\section{Junction law at arbitrary injection in a one-sided junction}

The hole density at the n-side edge of a forward-biased p$^+$n junction follows from two conditions: the separation of the quasi-Fermi levels fixes the product of the carrier densities, and charge neutrality fixes their difference. Together they give one expression for all injection levels.

\subsection{Premises and conventions}

The junction is planar. Its space-charge region extends from $x=-W$, the edge on the p side, to $x=0$, the edge on the n side. The derivation rests on the following premises.

\begin{enumerate}
\item The n side has a uniform density $N_d$ of ionised donors and the p side a uniform density $N_a$ of ionised acceptors, with $N_a\gg N_d$. There is no other fixed charge.
\item The carriers are non-degenerate and have the lattice temperature $T$. The intrinsic density $n_i$ is the same on both sides and independent of the injection level, and $n_i<N_d$.
\item The electron and hole quasi-Fermi levels, $E_{Fn}$ and $E_{Fp}$, are constant across the space-charge region.
\item The semiconductor is neutral at both edges of the space-charge region and beyond them.
\end{enumerate}

The elementary charge $q$ is positive, and $k$ is the Boltzmann constant. The junction voltage $V$ is defined by
\begin{equation}
qV=E_{Fn}-E_{Fp}\qquad(-W\le x\le 0),
\label{eq:Vdef}
\end{equation}
and $V\ge 0$ is considered, with $V=0$ in equilibrium. The terminal voltage $V_t$ is the difference between the Fermi level at the n contact and that at the p contact, divided by $q$. Writing this difference as a sum over the three regions gives
\begin{equation}
qV_t=\left[E_{Fn}(\text{n contact})-E_{Fn}(0)\right]+qV+\left[E_{Fp}(-W)-E_{Fp}(\text{p contact})\right].
\label{eq:terminal}
\end{equation}
Thus $V$ equals $V_t$ when the two brackets add to zero; otherwise their sum, divided by $q$, has to be subtracted from $V_t$ before the junction law is applied.

\subsection{The product and the difference of the densities}

Let $E_i$ be the intrinsic level. For non-degenerate carriers the densities are
\begin{equation}
n=n_i\exp\!\left(\frac{E_{Fn}-E_i}{kT}\right),\qquad
p=n_i\exp\!\left(\frac{E_i-E_{Fp}}{kT}\right).
\label{eq:boltz}
\end{equation}
In the product the level $E_i$ cancels, and with it the dependence on the electrostatic potential. Equation \eqref{eq:Vdef} then gives
\begin{equation}
np=n_i^2\exp\!\left(\frac{qV}{kT}\right)\equiv u^2,\qquad
u=n_i\exp\!\left(\frac{qV}{2kT}\right).
\label{eq:product}
\end{equation}
The quantity $u$ is the geometric mean of the two densities. No assumption about the ratio of $p$ to $N_d$ has entered.

From here on, $n$ and $p$ without an argument denote the values at $x=0$. Neutrality there requires the positive charge of holes and donors to balance the negative charge of electrons:
\begin{equation}
n=p+N_d.
\label{eq:neutral}
\end{equation}
These are total densities, so the equilibrium carriers are included. The electron density rises with the hole density, and this rise is what changes the voltage dependence at high injection.

\subsection{Solution for the hole density}

Inserting \eqref{eq:neutral} into \eqref{eq:product} gives
\begin{equation}
p\,(p+N_d)=u^2,\qquad\text{or}\qquad p^2+N_d\,p-u^2=0.
\label{eq:quadratic}
\end{equation}
The discriminant $N_d^2+4u^2$ is positive, so both roots are real. Their product is $-u^2<0$, so one root is positive and the other negative. A density is positive, which selects
\begin{equation}
\boxed{\;p=\frac{N_d}{2}\left[\sqrt{1+\frac{4n_i^2}{N_d^2}\exp\!\left(\frac{qV}{kT}\right)}-1\right].\;}
\label{eq:result}
\end{equation}
The electron density follows from \eqref{eq:neutral}:
\begin{equation}
n=\frac{N_d}{2}\left[\sqrt{1+\frac{4u^2}{N_d^2}}+1\right].
\label{eq:nresult}
\end{equation}
At $V=0$ the mean density is $u=n_i$, and the same two formulas give the equilibrium densities $p_0$ and $n_0$, with $p_0n_0=n_i^2$. The injected excess is $p-p_0$, and by \eqref{eq:neutral} it equals $n-n_0$.

An equivalent form displays the symmetry between the carriers. Since $np=u^2$, one may write $n=u\,e^{\theta}$ and $p=u\,e^{-\theta}$. Neutrality then reads $2u\sinh\theta=N_d$, so that
\begin{equation}
p=u\,e^{-\theta},\qquad n=u\,e^{\theta},\qquad
\theta=\operatorname{arsinh}\frac{N_d}{2u}.
\label{eq:theta}
\end{equation}
As $V$ increases, $u$ increases and $\theta$ decreases towards zero, so the ratio $n/p=e^{2\theta}$ approaches one.

\subsection{The two limits as bounds}

Dividing \eqref{eq:quadratic} by $p+N_d$ gives
\begin{equation}
p=\frac{u^2}{N_d}\,\frac{1}{1+p/N_d}.
\label{eq:lowform}
\end{equation}
The last factor tends to one when $p/N_d$ tends to zero. This is the low-injection limit,
\begin{equation}
p\to p_L=\frac{n_i^2}{N_d}\exp\!\left(\frac{qV}{kT}\right)\qquad(u\ll N_d).
\label{eq:low}
\end{equation}
The condition on $u$ suffices because \eqref{eq:lowform} implies $p/N_d<(u/N_d)^2$. At $V=0$ the condition becomes $n_i\ll N_d$.

For the opposite limit, \eqref{eq:quadratic} is written as $p^2(1+N_d/p)=u^2$. The positive square root gives
\begin{equation}
p=\frac{u}{\sqrt{1+N_d/p}}.
\label{eq:highform}
\end{equation}
When $N_d/p$ tends to zero, this becomes the high-injection limit,
\begin{equation}
p\to p_H=n_i\exp\!\left(\frac{qV}{2kT}\right)\qquad(u\gg N_d).
\label{eq:high}
\end{equation}
The condition on $u$ is again sufficient, because \eqref{eq:result} gives $p/N_d\to\infty$ as $u/N_d\to\infty$. In this limit the donor charge drops out of the neutrality condition, $n$ and $p$ approach each other, and each carries half of the exponent of their product.

Both correction factors are smaller than one at every finite $V$. Hence
\begin{equation}
p<p_L\qquad\text{and}\qquad p<p_H,
\label{eq:bounds}
\end{equation}
and the smaller of the two limiting expressions is the tighter upper bound.

\subsection{The knee}

The limiting expressions are equal when $u^2/N_d=u$, that is, when $u=N_d$. Solving $n_i\exp(qV_H/2kT)=N_d$ for the voltage gives
\begin{equation}
\boxed{\;V_H=\frac{2kT}{q}\ln\frac{N_d}{n_i}.\;}
\label{eq:knee}
\end{equation}
Below $V_H$ the smaller bound is $p_L$; above $V_H$ it is $p_H$. At the knee both bounds equal $N_d$, whereas \eqref{eq:result} gives
\begin{equation}
p(V_H)=\frac{\sqrt5-1}{2}\,N_d,
\label{eq:atknee}
\end{equation}
which is 0.618 times the doping.

The knee is also where the smaller bound overestimates $p$ by the largest factor. Below $V_H$ this factor is $p_L/p=1+p/N_d$, by \eqref{eq:lowform}, and it rises with $p$. Above $V_H$ it is $p_H/p=\sqrt{1+N_d/p}$, by \eqref{eq:highform}, and it falls with $p$. Since $p$ rises with $V$, the maximum lies at $V_H$, where the factor is $(\sqrt5+1)/2$, or 1.62.

A different marker of high injection is the voltage at which the hole density equals the doping. Setting $p=N_d$ in \eqref{eq:quadratic} gives $u^2=2N_d^2$, and therefore
\begin{equation}
V(p=N_d)=V_H+\frac{kT}{q}\ln 2.
\label{eq:equal}
\end{equation}
The two markers thus differ by a voltage that does not depend on the doping.

\subsection{The slope between the limits}

The passage from one exponential to the other is described by the logarithmic slope. Taking the logarithm of \eqref{eq:product} and differentiating at fixed $T$ gives
\begin{equation}
\frac{dp}{p}+\frac{dn}{n}=\frac{q\,dV}{kT}.
\label{eq:dlog}
\end{equation}
The doping is fixed, so \eqref{eq:neutral} gives $dn=dp$. The left side becomes $(1+p/n)\,dp/p$, and
\begin{equation}
\frac{kT}{q}\frac{d\ln p}{dV}=\frac{n}{n+p}
=\frac12\left[1+\frac{1}{\sqrt{1+4u^2/N_d^2}}\right]\equiv\frac1m,
\qquad m=1+\frac pn.
\label{eq:slope}
\end{equation}
The second form follows by inserting \eqref{eq:result} and \eqref{eq:nresult}. Near a given voltage the hole density therefore varies as $\exp(qV/mkT)$. The coefficient $m$ rises continuously from 1 for $p\ll n$ towards 2 for $p\to n$. At the knee it is 1.38. This $m$ describes the edge density; a current law requires in addition a transport and recombination model for the n region.

\subsection{The heavily doped side and the barrier}

The quasi-Fermi levels are constant across the space-charge region, so the density product at $x=-W$ is also $u^2$. Let $P$ and $N$ be the hole and electron densities at that edge. Then
\begin{equation}
PN=u^2,\qquad P=N+N_a,\qquad
P=\frac{N_a}{2}\left[1+\sqrt{1+\frac{4u^2}{N_a^2}}\right].
\label{eq:pside}
\end{equation}
Because $P>N_a$, the minority density obeys $N<u^2/N_a$. The p side thus remains at low injection as long as $u\ll N_a$. Repeating the argument for the knee with $N_a$ in place of $N_d$ places the knee of the p side at
\begin{equation}
V_H^{(p)}=\frac{2kT}{q}\ln\frac{N_a}{n_i}=V_H+\frac{2kT}{q}\ln\frac{N_a}{N_d}.
\label{eq:pknee}
\end{equation}
A one-sided junction consequently has a voltage interval in which the n side is at high injection while the p side is not.

The electrostatic barrier is $\phi=\psi(0)-\psi(-W)$, where $\psi$ is the potential and $E_i=\text{const}-q\psi$. With $E_{Fp}$ constant, \eqref{eq:boltz} gives $p/P=\exp(-q\phi/kT)$. Writing $P=u\exp[\operatorname{arsinh}(N_a/2u)]$, in analogy with \eqref{eq:theta}, yields
\begin{equation}
\phi=\frac{kT}{q}\ln\frac Pp
=\frac{kT}{q}\left[\operatorname{arsinh}\frac{N_a}{2u}+\operatorname{arsinh}\frac{N_d}{2u}\right].
\label{eq:barrier}
\end{equation}
Both terms are positive, so the barrier falls with increasing $V$ but does not vanish at any finite $V$ within the premises.

For $u\ll N_a$ the density $P$ keeps its equilibrium value, and the lowering of the barrier from its equilibrium value $\phi_0$ is $(kT/q)\ln(p/p_0)$. Since $np/(n_0p_0)=\exp(qV/kT)$, this becomes
\begin{equation}
\phi_0-\phi=V-\frac{kT}{q}\ln\frac{n}{n_0}.
\label{eq:lowering}
\end{equation}
At low injection $n=n_0$ to leading order, and the barrier is lowered by $V$. At high injection the last term grows with $V$: it is the rise of $E_{Fn}-E_i$ at the n-side edge, divided by $q$. By \eqref{eq:slope}, an increment $dV$ then lowers the barrier by $dV/m$, which tends to $dV/2$.

\subsection{Illustration: a silicon power diode at elevated temperature}

Consider a model silicon p$^+$n diode at 425 K with an assumed intrinsic density of 2 × 10¹³ cm$^{-3}$, an assumed donor density of 10¹⁵ cm$^{-3}$ and an assumed acceptor density of 10¹⁸ cm$^{-3}$. The junction voltage is $V=$ 0.4 V. The results below belong to this model.

The thermal voltage $kT/q$ is 36.6 mV. Equation \eqref{eq:knee} puts the knee of the n side at 0.287 V, and \eqref{eq:pknee} puts that of the p side at 0.793 V. The chosen voltage lies between them.

The mean density is $u=$ 4.71 × 10¹⁵ cm$^{-3}$, and $u/N_d=$ 4.71. Equations \eqref{eq:result} and \eqref{eq:nresult} give
\begin{itemize}
\item a hole density $p$ of 4.23 × 10¹⁵ cm$^{-3}$,
\item an electron density $n$ of 5.23 × 10¹⁵ cm$^{-3}$.
\end{itemize}
The low-injection expression \eqref{eq:low} would give 2.22 × 10¹⁶ cm$^{-3}$, too large by a factor of 5.23. The high-injection expression \eqref{eq:high} would give 4.71 × 10¹⁵ cm$^{-3}$, too large by a factor of 1.11. The slope coefficient is $m=$ 1.81, between its two limits.

The junction voltage $V$ is varied in the figure, which shows the hole density $p$ at the n-side edge together with $p_L$ and $p_H$, for fixed $T=$ 425 K, $n_i=$ 2 × 10¹³ cm$^{-3}$ and $N_d=$ 10¹⁵ cm$^{-3}$. The full result stays below both limiting expressions, following $p_L$ well below the knee and $p_H$ well above it. The two limits cross at $V_H=$ 0.287 V, where $p$ lies furthest below the smaller of them on the logarithmic scale.

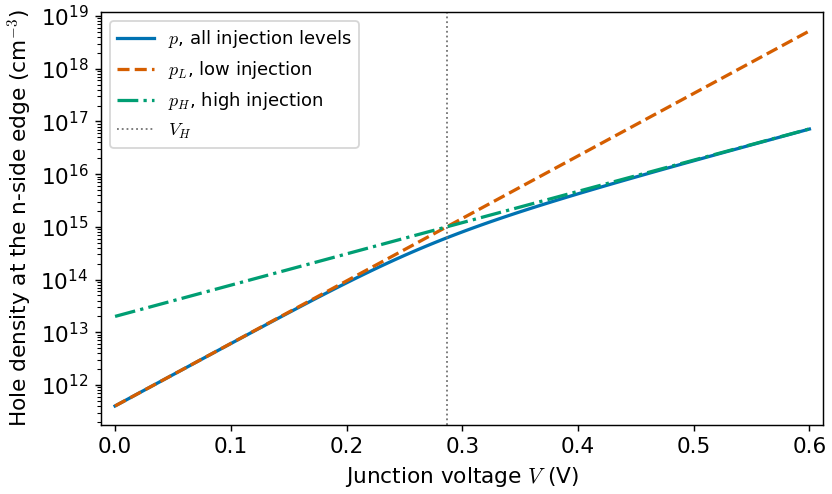

On the p side the ratio $u/N_a$ is 0.00471, so \eqref{eq:lowering} applies. The barrier is lowered by 0.339 V, less than the junction voltage, and by \eqref{eq:barrier} a barrier of 0.200 V remains. At this voltage the model diode therefore has an n-side edge at high injection, with a hole density 4.23 times the doping.